**Valley-anisotropy splitting of the p shell of a spherical dot**

**Premises and conventions**

An electron in one Δ valley is described by an envelope function ψ(r). The z axis lies along the valley axis, k = −i∇ is measured from the valley minimum, and energies are measured from the energy of that minimum. The longitudinal and transverse masses are m_l and m_t. The dot is a sphere of radius R with a hard wall, so ψ = 0 at r = R. Coupling to other valleys and spin-dependent terms are left out. Inside the sphere

H = (ħ²/2) [ (k_x² + k_y²)/m_t + k_z²/m_l ].

States are named as in the isotropic sphere: 1s and 1p are the lowest levels with l = 0 and l = 1, and m is the quantum number of L_z.

**Separating the anisotropy**

Define a mean mass m̄ and an anisotropy κ by

3/m̄ = 2/m_t + 1/m_l,  κ = 1/m_l − 1/m_t.

Solving for the two inverse masses gives

1/m_t = 1/m̄ − κ/3,  1/m_l = 1/m̄ + 2κ/3.

Insertion into H yields H = H₀ + V with

H₀ = ħ²k²/(2m̄),  V = (ħ²κ/2)(k_z² − k²/3).

H₀ is isotropic. V is proportional to κ, and the dimensionless expansion parameter is m̄κ.

**Levels of the isotropic sphere**

The solutions of H₀ that are regular at the origin and vanish at the wall are

ψ = f(r) Y_lm(θ,φ),  f(r) = N j_l(χr/R),  j_l(χ) = 0,

with energy ħ²χ²/(2m̄R²). For 1s, j₀(x) = sin x/x gives χ_s = π. For 1p, j₁(x) = sin x/x² − cos x/x, so χ_p is the first positive root of

tan χ_p = χ_p,  χ_p = 4.4934.

The 1p level contains three orbital states, m = 0 and m = ±1, and no others. The first positive zero of j_l increases with l, so χ_p lies below every positive zero of j_l with l ≥ 2. The positive zeros of j₀ are multiples of π, where tan x = 0 ≠ x.

V is unchanged by rotations about z and therefore commutes with L_z. Its matrix within the 1p level is diagonal in m, and the first-order shifts are its diagonal elements.

**Expectation value of k_z²**

Because ψ vanishes at the wall, its continuation by zero outside the sphere is continuous, and its gradient has no delta function at r = R. The Fourier transform

F(k) = (2π)^(−3/2) ∫ exp(−ik·r) ψ(r) d³r

then turns ∂ψ/∂z into ik_z F(k). Parseval's theorem gives

⟨k_z²⟩ = ∫ |∂ψ/∂z|² d³r = ∫ k_z² |F(k)|² d³k.

The plane-wave expansion

exp(−ik·r) = 4π Σ_lm (−i)^l j_l(kr) Y_lm(k̂) Y_lm*(r̂)

and the orthogonality of the spherical harmonics show that the transform keeps the angular form of the state:

F(k) = G(k) Y_lm(k̂),  G(k) = (−i)^l √(2/π) ∫₀^R j_l(kr) f(r) r² dr.

With k_z = k cos θ_k, the radial and angular integrals separate:

⟨k_z²⟩ = ⟨k²⟩ c_lm,  c_lm = ∫ cos²θ |Y_lm|² dΩ.

The first factor follows from Green's theorem, whose surface term vanishes with ψ:

⟨k²⟩ = ∫ |∇ψ|² d³r = −∫ ψ* ∇²ψ d³r = χ²/R².

The second factor is elementary. With μ = cos θ and integrals from −1 to 1,

• l = 0: c₀₀ = (1/2) ∫ μ² dμ = 1/3
• l = 1, m = 0: c₁₀ = (3/2) ∫ μ⁴ dμ = 3/5
• l = 1, m = ±1: c₁,±₁ = (3/4) ∫ μ²(1 − μ²) dμ = 1/5.

**First-order energies**

The shift of each state is

⟨V⟩ = (ħ²κ/2)(χ²/R²)(c_lm − 1/3).

For 1s the bracket is zero. To first order in κ at fixed m̄,

E(1s) = ħ²π²/(2m̄R²),

so the masses enter through m̄ alone. For 1p the brackets are 3/5 − 1/3 = 4/15 and 1/5 − 1/3 = −2/15. Hence

E(1p, m=0) = (ħ²χ_p²/2R²)(1/m̄ + 4κ/15),
E(1p, m=±1) = (ħ²χ_p²/2R²)(1/m̄ − 2κ/15).

Their difference is the p-shell splitting:

**E(m=0) − E(m=±1) = (2/5)(1/m_l − 1/m_t) ħ²χ_p²/(2R²).**

The centre of gravity, weighted by the number of orbital states, is

[E(m=0) + 2E(m=±1)]/3 = ħ²χ_p²/(2m̄R²),

because 4/15 − 2·(2/15) = 0. It is fixed to first order when κ varies at constant m̄. For m_l > m_t, κ is negative and the m = 0 state lies below the m = ±1 pair: its larger share of k_z² is weighted by the smaller inverse mass.

**Numerical illustration: a model silicon Δ-valley dot**

Take R = 3 nm and assumed masses m_t = 0.2 m_e and m_l = 0.9 m_e, where m_e is the free-electron mass. The results belong to this hard-wall model. The mean mass is m̄ = 0.270 m_e, and the first-order formulas give

• E(1s) = 155 meV
• 1p centre of gravity = 317 meV
• E(1p, m=0) = 228 meV
• E(1p, m=±1) = 361 meV
• E(m=0) − E(m=±1) = −133 meV.

Here m̄κ = −1.05. Its magnitude exceeds one, so the effect of higher orders has to be calculated. The full H conserves m and the parity under z → −z. The two 1p states are the lowest states of their symmetry sectors in the isotropic sphere, and the corresponding sectors of H can be treated separately by the Ritz method. With lengths in units of R and s² = x² + y², use the functions

m = 0: u = (1 − r²) z^(2p+1) s^(2q),
m = 1: u = (1 − r²) z^(2p) s^(2q+1) exp(iφ),

where p and q each run from 0 to 3. The m = −1 energy equals the m = 1 energy by complex conjugation. The Ritz energies are ħ²/(2m_tR²) times the eigenvalues λ of A v = λ S v, with

A_ij = ∫ [ ∇_⊥u_i*·∇_⊥u_j + (m_t/m_l)(∂u_i*/∂z)(∂u_j/∂z) ] d³r,  S_ij = ∫ u_i* u_j d³r,

where ∇_⊥ is the gradient in the xy plane. After differentiation, each matrix element is a sum of integrals over the unit ball of the form

∫ z^(2P) s^(2Q) (1 − r²)^w d³r = π Γ(P+1/2) Γ(Q+1) Γ(w+1) / Γ(P+Q+w+5/2),

which follows from one beta integral over r and one over cos θ.

The lowest eigenvalues give E(m=0) = 220 meV and E(m=±1) = 354 meV. Both lie below their first-order values. Enlarging the basis from nine functions (p and q up to 2) to these sixteen lowers the two energies by the fractions 2.1 × 10⁻⁴ and 1.7 × 10⁻⁴.

The Ritz splitting is E(m=0) − E(m=±1) = −135 meV, and the first-order splitting is 0.986 times this value. The m = 0 state remains the lower one in the full model.

How closely do the first-order 1p levels follow the full model as the mass anisotropy grows? The lines show the first-order energies and the points the Ritz energies from sixteen functions, against m_t/m_l at fixed R = 3 nm and m_t = 0.2 m_e. The levels meet at equal masses and separate as m_t/m_l falls; at the model dot the Ritz points lie slightly below both lines, so the splitting changes little.

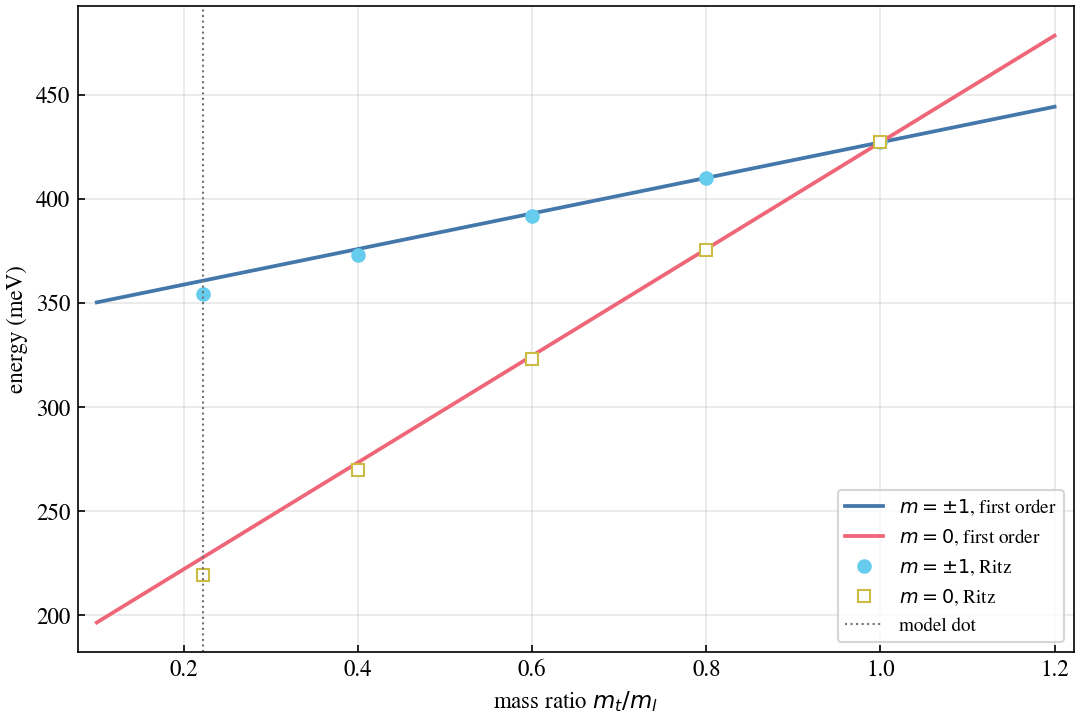

